## Power-optimum load of a class B transistor with an ohmic knee

A transistor with on-resistance $R_\text{on}$ cannot pull its drain voltage to zero while it carries current. In class B operation this limits the output power to

$$P_\text{out}=\frac{V_\text{dd}^2R}{2(R+2R_\text{on})^2},\qquad \eta=\frac{\pi}{4}\,\frac{R}{R+2R_\text{on}},$$

where $R$ is the load resistance at the fundamental frequency and $\eta$ is the drain efficiency. The power is greatest at $R=2R_\text{on}$, where $\eta=\pi/8$. The derivation below also gives the condition on the transistor's maximum current under which this optimum holds.

### Premises and conventions

Let $\theta=\omega t$ be the phase of the fundamental, $i$ the current into the drain and $v$ the drain voltage relative to the source. All amplitudes are peak values.

1. **Bias and load.** A lossless feed holds the mean drain voltage at $V_\text{dd}$. The load network is lossless apart from the useful load. It presents the real resistance $R>0$ to the transistor's current at the fundamental and a short circuit at every higher harmonic. Any output capacitance is absorbed into this network.
2. **Class B drive.** The drain current is a half-wave cosine of peak value $I_p$:
$$i(\theta)=\begin{cases}I_p\cos\theta, & |\theta|\le \pi/2,\\ 0, & \pi/2<|\theta|\le\pi.\end{cases}$$
3. **Ohmic knee.** The gate can set any drain current that satisfies $0\le i\le v/R_\text{on}$ and $i\le I_\text{max}$.
4. **Current capability.** $I_\text{max}\ge V_\text{dd}/(2R_\text{on})$.
5. **Voltage capability.** The breakdown voltage exceeds $2V_\text{dd}$.
6. **Temperature.** $R_\text{on}$ is constant over the cycle and is held fixed while $R$ is varied.

The drain efficiency is $\eta=P_\text{out}/P_\text{dc}$, with $P_\text{dc}$ the power from the drain supply. Gate drive power is not part of this ratio.

### Current components and drain voltage

The mean of the drain current is

$$I_\text{dc}=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}I_p\cos\theta\,d\theta=\frac{I_p}{\pi}.$$

Its fundamental amplitude is

$$I_1=\frac{1}{\pi}\int_{-\pi/2}^{\pi/2}I_p\cos^2\theta\,d\theta=\frac{I_p}{2}.$$

The current is even in $\theta$, so it has no sine component. The harmonic short circuits leave the fundamental as the sole alternating part of the drain voltage. An increase in drain current lowers that voltage, which gives

$$v(\theta)=V_\text{dd}-V_1\cos\theta,\qquad V_1=RI_1=\frac{RI_p}{2}.$$

### The largest current that the knee permits

During conduction, premise 3 requires $v-R_\text{on}i\ge0$. Inserting the waveforms gives

$$V_\text{dd}-\left(V_1+R_\text{on}I_p\right)\cos\theta\ge0 .$$

The left side is smallest at $\theta=0$, where $\cos\theta=1$. The condition for the whole conduction interval is therefore

$$I_p\left(\frac R2+R_\text{on}\right)\le V_\text{dd}.$$

The power delivered to the load is

$$P_\text{out}=\frac12RI_1^2=\frac{RI_p^2}{8}.$$

At a given $R$ this rises with $I_p$. The greatest power at that load is thus reached at the largest permitted current. When the knee sets the limit, equality gives

$$I_p=\frac{2V_\text{dd}}{R+2R_\text{on}},\qquad V_1=\frac{V_\text{dd}R}{R+2R_\text{on}}.$$

Since $V_1<V_\text{dd}$, the highest drain voltage, $V_\text{dd}+V_1$, stays below $2V_\text{dd}$, and premise 5 suffices.

### Power and efficiency

Substituting the knee-limited current into $P_\text{out}=RI_p^2/8$ gives

$$P_\text{out}=\frac R8\,\frac{4V_\text{dd}^2}{(R+2R_\text{on})^2}=\frac{V_\text{dd}^2R}{2(R+2R_\text{on})^2}.$$

The supply delivers

$$P_\text{dc}=V_\text{dd}I_\text{dc}=\frac{2V_\text{dd}^2}{\pi(R+2R_\text{on})}.$$

The ratio of the two is

$$\eta=\frac{P_\text{out}}{P_\text{dc}}=\frac{\pi}{4}\,\frac{R}{R+2R_\text{on}}.$$

For $R_\text{on}>0$ the efficiency rises with $R$ and approaches $\pi/4$ as $R\to\infty$. In the same limit the output power tends to zero.

### The optimum load

Differentiating the power at fixed $V_\text{dd}$ and $R_\text{on}$ gives

$$\frac{dP_\text{out}}{dR}=\frac{V_\text{dd}^2}{2}\,\frac{(R+2R_\text{on})-2R}{(R+2R_\text{on})^3}
=\frac{V_\text{dd}^2(2R_\text{on}-R)}{2(R+2R_\text{on})^3}.$$

The derivative is positive for $R<2R_\text{on}$ and negative for $R>2R_\text{on}$. The knee-limited power therefore has its global maximum at

$$R_\text{opt}=2R_\text{on},\qquad P_\text{max}=\frac{V_\text{dd}^2}{16R_\text{on}},\qquad \eta_\text{opt}=\frac{\pi}{8}.$$

At this load $V_1=V_\text{dd}/2$ and $I_p=V_\text{dd}/(2R_\text{on})$.

The factor 2 in $R_\text{opt}$ follows from the class B waveform. With $I_p=2I_1$, the knee limit reads

$$V_1=V_\text{dd}-2R_\text{on}I_1.$$

This relation between the fundamental amplitudes has the form of a source of amplitude $V_\text{dd}$ with series resistance $2R_\text{on}$. Maximum power transfer then requires $R=2R_\text{on}$. The resistance $2R_\text{on}$ describes the boundary of permitted amplitudes as the drive is readjusted for each load. It is not the small-signal output resistance of the transistor.

### The role of the maximum current

The knee-limited current stays within $I_\text{max}$ when

$$R\ge R_c,\qquad R_c=\frac{2V_\text{dd}}{I_\text{max}}-2R_\text{on}.$$

Premise 4 is equivalent to $R_c\le2R_\text{on}$. If $R_c>0$, loads below $R_c$ are limited by $I_p=I_\text{max}$, and their power $RI_\text{max}^2/8$ rises with $R$. At $R_c$ both limits give the same current, so the power is continuous there. It then follows the knee-limited formula, rises to $R=2R_\text{on}$ and falls beyond it. The maximum found above is thus the maximum over all positive loads.

If premise 4 is violated, then $R_c>2R_\text{on}$. The power rises up to $R_c$ and falls beyond it, so the optimum load becomes $R_c$.

### Trading power for efficiency

Define the relative voltage amplitude

$$u=\frac{V_1}{V_\text{dd}}=\frac{R}{R+2R_\text{on}},\qquad 0<u<1.$$

Then $1-u=2R_\text{on}/(R+2R_\text{on})$, and the results take the form

$$\frac{P_\text{out}}{P_\text{max}}=4u(1-u),\qquad \eta=\frac{\pi u}{4}.$$

The power is unchanged when $u$ is replaced by $1-u$. In terms of the load, this replaces $R$ by

$$R'=\frac{4R_\text{on}^2}{R}.$$

Every knee-limited power below $P_\text{max}$ thus belongs to two values of $R$ in the formula, one on each side of $2R_\text{on}$. The larger resistance has the larger $u$ and hence the higher efficiency. The two efficiencies add up to $\pi/4$. Both loads are available when both are at least $R_c$.

The power dissipated in the transistor is the mean of $vi$:

$$P_D=\frac1{2\pi}\int_{-\pi/2}^{\pi/2}(V_\text{dd}-V_1\cos\theta)I_p\cos\theta\,d\theta
=\frac{V_\text{dd}I_p}{\pi}-\frac{V_1I_p}{4}.$$

This equals $P_\text{dc}-P_\text{out}$, as energy conservation requires. From $R_\text{on}I_p=V_\text{dd}-V_1$ one has $I_p=V_\text{dd}(1-u)/R_\text{on}$, and hence

$$P_D=\frac{V_\text{dd}^2}{R_\text{on}}(1-u)\left(\frac1\pi-\frac u4\right).$$

Both brackets are positive and decrease with $u$ for $0<u<1$. At fixed $R_\text{on}$, a larger knee-limited load resistance therefore reduces the dissipation.

### Illustration: an LDMOS cell with a heated drift region

Consider a model LDMOS cell at $V_\text{dd}=$ 28 V. Its on-resistance is the sum of a temperature-independent part $R_s$ and a drift-region part:

$$R_\text{on}(T)=R_s+R_d\left(\frac{T}{T_0}\right)^m.$$

The assumed parameters are $R_s=$ 1 Ω, $R_d=$ 4 Ω at $T_0=$ 300 K, and $m=$ 2. The cell also has an assumed maximum current of 3 A and an assumed breakdown voltage of 65 V, both taken as independent of temperature. The drift region is held at $T=$ 450 K for every load considered, so its temperature is prescribed and not calculated from the dissipation.

The on-resistance is 5 Ω at $T_0$ and 10 Ω in the heated state. The corresponding optimum loads and powers are:

| Drift temperature (K) | $R_\text{opt}$ (Ω) | $I_p$ (A) | $P_\text{max}$ (W) |
|---|---|---|---|
| 300 | 10 | 2.80 | 9.80 |
| 450 | 20 | 1.40 | 4.90 |

Both peak currents lie below the assumed maximum current, and $2V_\text{dd}$ lies below the assumed breakdown voltage. The premises are therefore met at both temperatures. Heating doubles $R_\text{on}$ in this model, which doubles the optimum load and halves the maximum power.

Now compare three loads on the heated cell: the optimum load of the cold cell, the optimum load of the heated cell, and the load $R'$ paired with the first. For the heated cell $R_c$ is negative, so all three are knee-limited.

The plot below shows the output power and the dissipation of the heated cell against the load resistance, with $V_\text{dd}=$ 28 V and $R_\text{on}=$ 10 Ω held fixed; vertical lines mark the three loads. On the logarithmic axis the output power is symmetric about its maximum at $R=2R_\text{on}$, so the two outer loads give equal power. The dissipation falls steadily as $R$ rises, which favours the larger load of the pair.

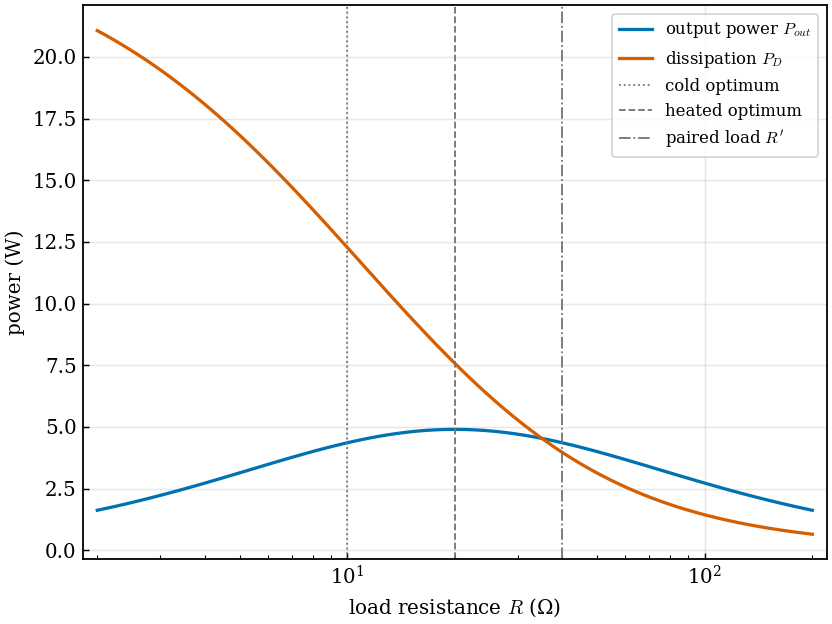

| $R$ (Ω) | $P_\text{out}$ (W) | $\eta$ | $P_D$ (W) |
|---|---|---|---|
| 10 | 4.36 | 0.262 | 12.3 |
| 20 | 4.90 | 0.393 | 7.58 |
| 40 | 4.36 | 0.524 | 3.96 |

The first and third loads give equal output power, but the third has twice the efficiency of the first. Relative to the power optimum, the third load gives up a fraction 0.111 of the output power and lowers the dissipation from 7.58 W to 3.96 W. At the power optimum itself, the heated model cell delivers 4.90 W into 20 Ω with an efficiency of $\pi/8=$ 0.393.